## Solving for the plasma in a PiN diode by its edges

In a conducting PiN diode, electrons and holes fill the lightly doped base as a plasma. With a constant carrier lifetime $\tau$, diffusion fixes the whole profile once the densities at the anode edge, $n_L$, and cathode edge, $n_R$, are known. Each edge supplies one equation, balancing carrier supply against emitter loss and diffusion. The example is a silicon carbide model with rough material parameters.

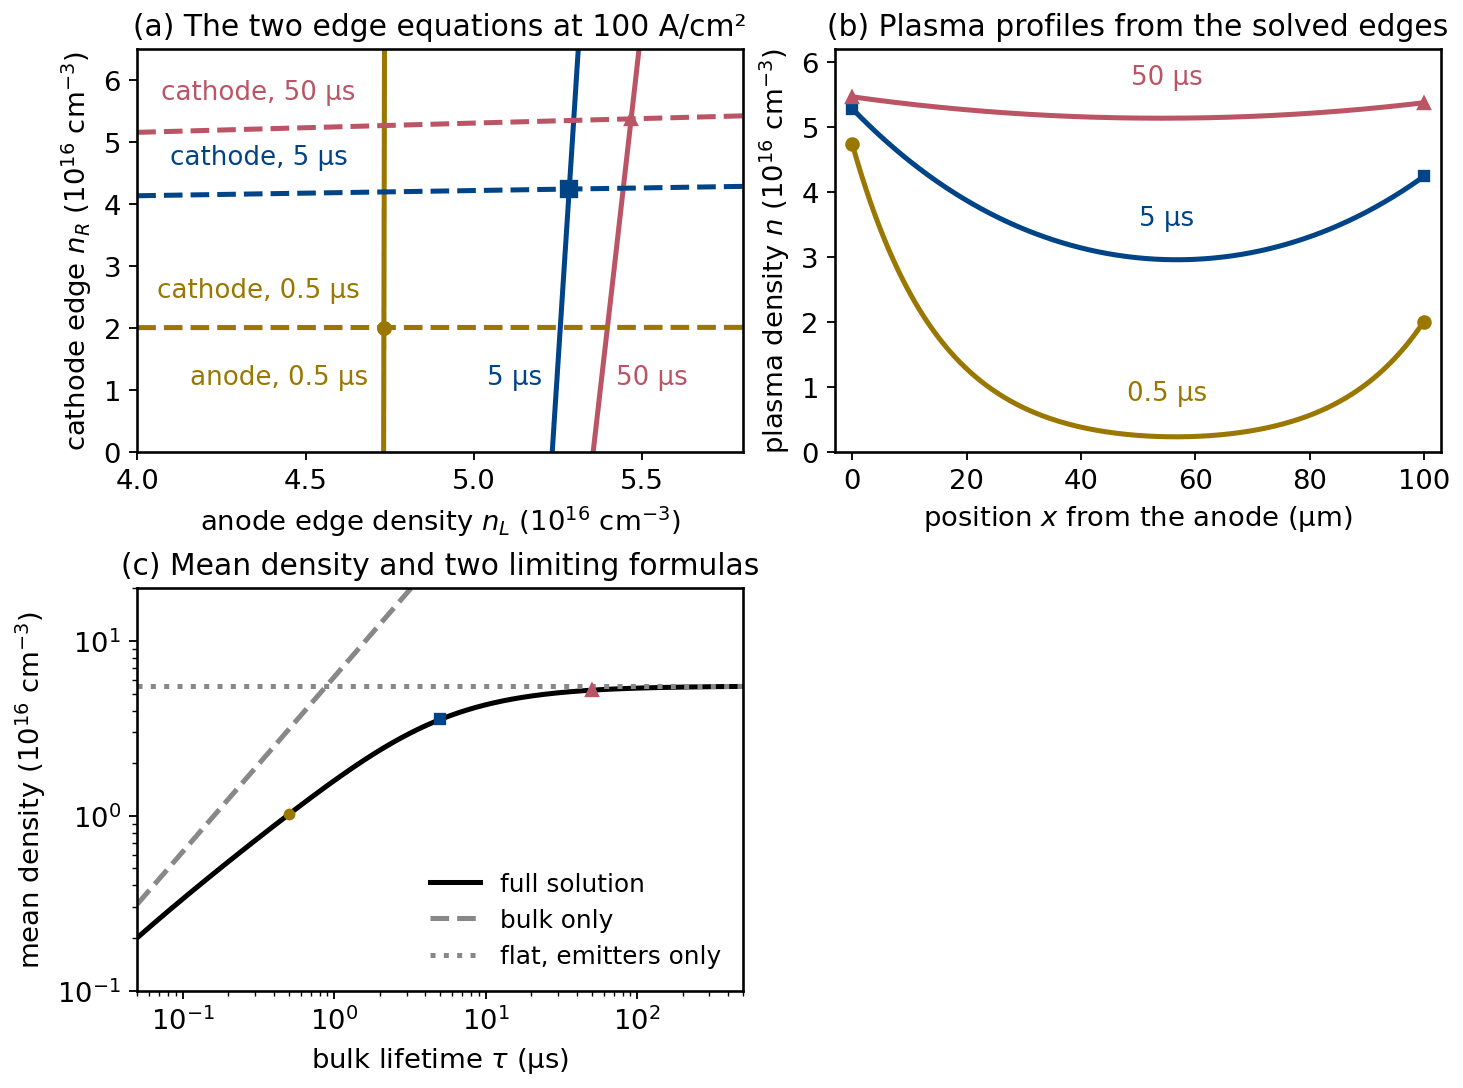

In (a), the solution is where solid and dashed lines of one colour cross. It can be reached by alternation: guess $n_R=0$, read $n_L$ at the foot of the solid line, take a new $n_R$ from the dashed line, and repeat.

The tilts set the speed. For 50 µs, $n_L$ changes by about 0.02 per unit of $n_R$ along the solid line, and $n_R$ by about 0.15 per unit of $n_L$ along the dashed one. Each round therefore multiplies the error by $0.02\times0.15=0.003$; the first round ends left of the triangle, the second inside it.

Shortening $\tau$ removes the tilt: the diffusion length $\sqrt{D\tau}$, with $D$ the ambipolar diffusivity, shrinks, and the edges decouple. The valley in (b) shows why. Lengthening $\tau$ fills it, until emitter losses set the plateau in (c).